# Long-wavelength limit of the screened electron–ion vertex in a Fermi liquid

**Claim.** Let $z$ be the quasiparticle residue, $\Lambda$ the proper vertex, $v_{\rm ion}$ the bare ionic form factor and $\varepsilon$ the static test-charge dielectric function. On the Fermi surface, with frequency set to zero before $q\to0$,

$$
w(q)\equiv\frac{z\Lambda\,v_{\rm ion}(q)}{\varepsilon(q)}\;\longrightarrow\;-\frac{Z}{N^*(E_F)}=-\frac{2E_F}{3}\,\frac{m}{m^*}.
$$

The Landau parameter $F_0^s$ cancels between $\Lambda$ and $\varepsilon$.

## 1. Premises and conventions

**Electrons.** They form an isotropic, unpolarised, normal Fermi liquid at zero temperature. Its density is $n$, and a uniform background neutralises it. Luttinger's theorem gives

$$
n=\frac{k_F^3}{3\pi^2}.
$$

**Energies.** $E_F=\hbar^2k_F^2/2m$ is defined with the bare mass $m$. The Fermi velocity of the quasiparticles is $v^*=\hbar k_F/m^*$. The variable $\omega$ is an energy measured from the Fermi level.

**Fourier transform.** $f(q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)$. The Coulomb repulsion of two electrons is $v_c(q)=e^2/(\epsilon_0q^2)$ in SI units.

**Ions.** Their density is $n_i$ and their valence is $Z$, so $n=Zn_i$. Each ion acts on an electron through a local potential energy $v(\mathbf r)$. This is $-Ze^2/(4\pi\epsilon_0r)$ plus a short-range part $v_{\rm sr}(\mathbf r)$ whose volume integral is finite. The form factor, an energy, is

$$
v_{\rm ion}(q)=n_i v(q)=-n\,v_c(q)+n_i v_{\rm sr}(q).
$$

For $N_i$ ions at positions $\mathbf R_j$, the component of the bare potential at wavevector $\mathbf q$ is $S(\mathbf q)v_{\rm ion}(q)$, with $S(\mathbf q)=N_i^{-1}\sum_je^{-i\mathbf q\cdot\mathbf R_j}$. These components with $\mathbf q\neq0$ are treated to first order. The component at $\mathbf q=0$ belongs to the neutral background.

**Chemical potential.** $\mu(n)$ denotes the chemical potential of the neutral uniform liquid, with the mean electrostatic energy set to zero. Its inverse slope is

$$
\kappa=\frac{dn}{d\mu},
$$

taken as finite and positive.

**Order of limits.** The perturbation is static, and $q\to0$ is taken last. The static response to the total electrostatic potential is assumed continuous in this limit. It then equals the response of a liquid in local equilibrium.

**Densities of states.** Both spins are counted. Per volume, $g^*$ is

$$
g^*=\frac{dn/dk_F}{\hbar v^*}=\frac{k_F^2}{\pi^2\hbar v^*}=\frac{m^*k_F}{\pi^2\hbar^2}.
$$

Per atom, $N^*(E_F)=g^*/n_i$.

## 2. What the vertex means

Let $\phi$ be the total electrostatic potential energy of an electron: the ionic part plus the Hartree part of the induced density. The proper vertex is defined by the first-order change of the inverse Green function,

$$
\delta G^{-1}=-\Lambda\,\phi .
$$

The Hartree part is already in $\phi$. Thus $\Lambda$ contains the bare coupling, 1, and the change of the exchange-correlation self-energy $\Sigma$.

Near the Fermi surface of the uniform liquid,

$$
G^{-1}=\frac{1}{z}\left[\omega-\hbar v^*(k-k_F)\right]+\text{second-order terms}.
$$

Adding $-\Lambda\phi$ and multiplying by $z$ gives

$$
zG^{-1}=\omega-\hbar v^*(k-k_F)-z\Lambda\phi .
$$

A quasiparticle therefore sees the potential $z\Lambda\phi$. This is why the form factor carries the factor $z$.

## 3. Static Ward identity

Write the inverse Green function of the neutral uniform liquid as

$$
G^{-1}(k,\omega;\mu)=\omega+\mu-\frac{\hbar^2k^2}{2m}-\Sigma(k,\omega;\mu).
$$

Now apply a slowly varying static $\phi$. In equilibrium the electrochemical potential $M$ is the same everywhere:

$$
\mu\big(n(\mathbf r)\big)+\phi(\mathbf r)=M .
$$

Each region is thus a uniform liquid with chemical potential $M-\phi$. Since $\omega$ is measured from the common Fermi level, its inverse Green function is $G^{-1}(k,\omega;M-\phi)$. Differentiating with respect to $\phi$ at $\phi=0$ gives $-\partial G^{-1}/\partial\mu$, which by definition is $-\Lambda$. Hence

$$
\Lambda=\frac{\partial G^{-1}}{\partial\mu}\bigg|_{k,\omega}=1-\frac{\partial\Sigma}{\partial\mu}\bigg|_{k,\omega}.
$$

Evaluate this at $\omega=0$, $k=k_F$ with the quasiparticle form of Section 2. There $z$, $v^*$ and $k_F$ all depend on $\mu$.

- Derivatives of $1/z$ and $v^*$ multiply $\omega$ or $k-k_F$, so they vanish.
- Derivatives of the second-order terms are at least of first order, so they vanish too.
- The derivative of $k_F$ remains.

The result is

$$
z\Lambda=\hbar v^*\frac{dk_F}{d\mu}.
$$

With $dn=g^*\hbar v^*\,dk_F$ from the definition of $g^*$,

$$
\boxed{\,z\Lambda=\frac{\kappa}{g^*}\,}
$$

## 4. The Landau parameter

In Landau's theory an isotropic, unpolarised density change shifts the quasiparticle energy at fixed $k$ by $f_0^s\,\delta n$. The chemical potential is the energy at $k_F$, so

$$
\delta\mu=\hbar v^*\delta k_F+f_0^s\,\delta n=\left(\frac1{g^*}+f_0^s\right)\delta n .
$$

With $F_0^s=g^*f_0^s$ this reads

$$
\kappa=\frac{g^*}{1+F_0^s},\qquad z\Lambda=\frac{1}{1+F_0^s}.
$$

## 5. Test-charge screening

Local equilibrium at fixed $M$ gives $\delta\mu=-\phi$, hence

$$
\delta n=-\kappa\,\phi .
$$

For an external potential energy $u$, the total is $\phi=u+v_c\,\delta n=u-v_c\kappa\phi$. Solving for $\phi$,

$$
\phi=\frac{u}{\varepsilon},\qquad \varepsilon(q)=1+\kappa\,v_c(q).
$$

These are the small-$q$ forms. For the ions, since $v_c\to\infty$ and $v_{\rm sr}(q)$ stays finite,

$$
\frac{v_{\rm ion}}{\varepsilon}
=\frac{-n v_c+n_iv_{\rm sr}}{1+\kappa v_c}
\;\longrightarrow\;-\frac n\kappa
=-\frac{n}{g^*}\,(1+F_0^s).
$$

The short-range part of the ionic potential drops out.

## 6. The product

Multiply the results of Sections 3 and 5:

$$
w(0)=\frac{\kappa}{g^*}\left(-\frac n\kappa\right)=-\frac{n}{g^*}.
$$

The compressibility factor $\kappa$ has cancelled, and $F_0^s$ with it. Dividing numerator and denominator by $n_i$ gives $-Z/N^*(E_F)$. Inserting $n$ and $g^*$,

$$
\frac{n}{g^*}=\frac{k_F^3}{3\pi^2}\,\frac{\pi^2\hbar^2}{m^*k_F}
=\frac{\hbar^2k_F^2}{3m^*}
=\frac{2E_F}{3}\,\frac{m}{m^*}.
$$

Therefore

$$
\boxed{\,w(0)=-\frac{Z}{N^*(E_F)}=-\frac{2E_F}{3}\,\frac{m}{m^*}\,}
$$

If $z\Lambda$ is left out, the test-charge $\varepsilon$ alone gives this value times $(1+F_0^s)$.

**Check by neutrality.** The actual perturbation is $S v_{\rm ion}$, so the induced density is

$$
\delta n=-\kappa\,\frac{S v_{\rm ion}}{\varepsilon}\longrightarrow nS .
$$

The ionic density component is $n_iS$, with charge number density $Zn_iS=nS$. The electrons thus neutralise it. Since $\kappa=g^*z\Lambda$, the same density is also $\delta n=-g^*wS$. Equating the two expressions returns $w=-n/g^*$.

## 7. The local-density kernel

Take as the model the Kohn–Sham electron in the local-density approximation (LDA). In the uniform liquid its self-energy is the local potential $v_{xc}(n)$, which depends on neither $k$ nor $\omega$. Hence

$$
z=1,\qquad m^*=m,\qquad g^*=g=\frac{mk_F}{\pi^2\hbar^2}.
$$

With $\epsilon_{xc}(n)$ the exchange-correlation energy per electron,

$$
v_{xc}=\frac{d(n\epsilon_{xc})}{dn},\qquad
f_{xc}=\frac{dv_{xc}}{dn},\qquad
\mu=\frac{\hbar^2k_F^2}{2m}+v_{xc}(n).
$$

Differentiating $\mu$ gives $1/\kappa=1/g+f_{xc}$. Comparison with Section 4 yields $F_0^s=g f_{xc}$. The Ward identity gives the same vertex directly:

$$
\Lambda=1-f_{xc}\,\kappa=1-\frac{g f_{xc}}{1+g f_{xc}}=\frac1{1+g f_{xc}} .
$$

**Explicit kernel.** Let $r_s$ be the radius of the sphere holding one electron, in units of the Bohr radius $a_0$. Then

$$
k_Fa_0=\frac{c_0}{r_s},\qquad c_0=\left(\frac{9\pi}{4}\right)^{1/3}.
$$

Use Dirac exchange and a correlation energy of Wigner form, with $E_h$ the Hartree energy:

$$
\frac{\epsilon_{xc}}{E_h}=-\frac{3c_0}{4\pi r_s}-\frac{A}{r_s+B}.
$$

*Exchange.* Its potential is four thirds of its energy per electron, $v_x=-E_hc_0/(\pi r_s)$. It varies as $n^{1/3}$, so $f_x=v_x/3n$. With $g=3n/2E_F$ and $E_F=E_hc_0^2/2r_s^2$,

$$
F_x=g f_x=\frac{v_x}{2E_F}=-\frac{r_s}{\pi c_0}.
$$

*Correlation.* From $n\propto r_s^{-3}$, $n\,d/dn=-(r_s/3)\,d/dr_s$. Applied to the energy,

$$
v_{\rm cor}=\epsilon_{\rm cor}-\frac{r_s}{3}\frac{d\epsilon_{\rm cor}}{dr_s}
=-\frac{AE_h(4r_s+3B)}{3(r_s+B)^2}.
$$

Its slope is

$$
\frac{dv_{\rm cor}}{dr_s}=\frac{2AE_h(2r_s+B)}{3(r_s+B)^3}.
$$

Thus

$$
F_{\rm cor}=g\,\frac{dv_{\rm cor}}{dn}
=-\frac{r_s}{2E_F}\frac{dv_{\rm cor}}{dr_s}
=-\frac{2A}{3c_0^2}\,\frac{r_s^3(2r_s+B)}{(r_s+B)^3}.
$$

The sum is $F_0^s=F_x+F_{\rm cor}$. Both terms are negative for positive $A$ and $B$.

## 8. Numerical illustration

Consider the bulk of a model wiring metal, treated as a uniform electron liquid with assumed valence $Z=1$ and assumed density parameter $r_s=3.25$. The correlation parameters are also assumed: $A=0.44$ and $B=7.8$. All values below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Fermi wavevector | $c_0/(r_sa_0)$ | 11.2 nm⁻¹ |
| Electron density | $k_F^3/3\pi^2$ | 46.9 nm⁻³ |
| Fermi energy | $\hbar^2k_F^2/2m$ | 4.74 eV |
| States per atom, both spins | $Zg/n$ | 0.316 eV⁻¹ |
| Exchange part | $F_x$ | −0.539 |
| Correlation part | $F_{\rm cor}$ | −0.0290 |
| Landau parameter | $F_0^s$ | −0.568 |
| Vertex | $1/(1+F_0^s)$ | 2.31 |
| Test-charge form factor | $-n/\kappa$ | −1.37 eV |

Since $1+F_0^s=0.432$ is positive, $\kappa$ is positive as required. The product of the last two rows is

$$
w(0)=2.31\times(−1.37)\ \text{eV}=−3.16\ \text{eV}.
$$

The direct formula gives $-2E_F/3=-3.16$ eV. In this model the test-charge form factor alone has a smaller magnitude, by the factor $1+F_0^s$, and the vertex restores the Fermi-liquid limit.

The product stays level while its two factors move apart as $r_s$ grows. Plotted against $r_s$ are the LDA vertex $z\Lambda$, the test-charge form factor $-n/\kappa$ and their product $w(0)$, the last two in units of $-2E_F/3$, with $A=0.44$ and $B=7.8$ held fixed. The vertical line marks the model metal at $r_s=3.25$.

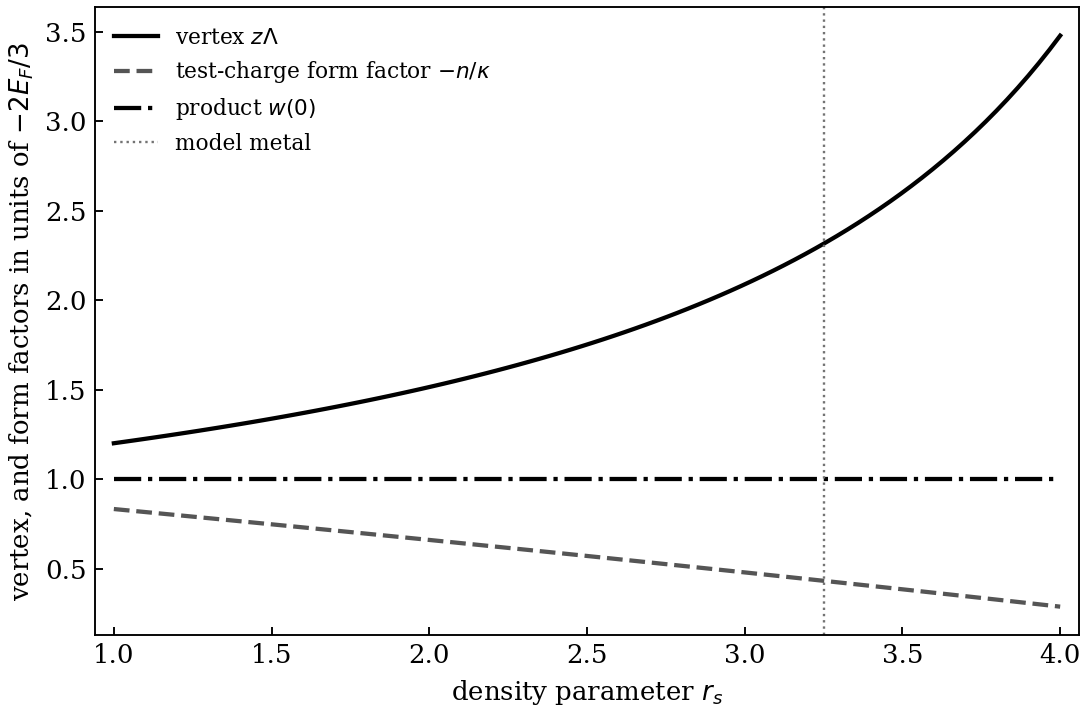

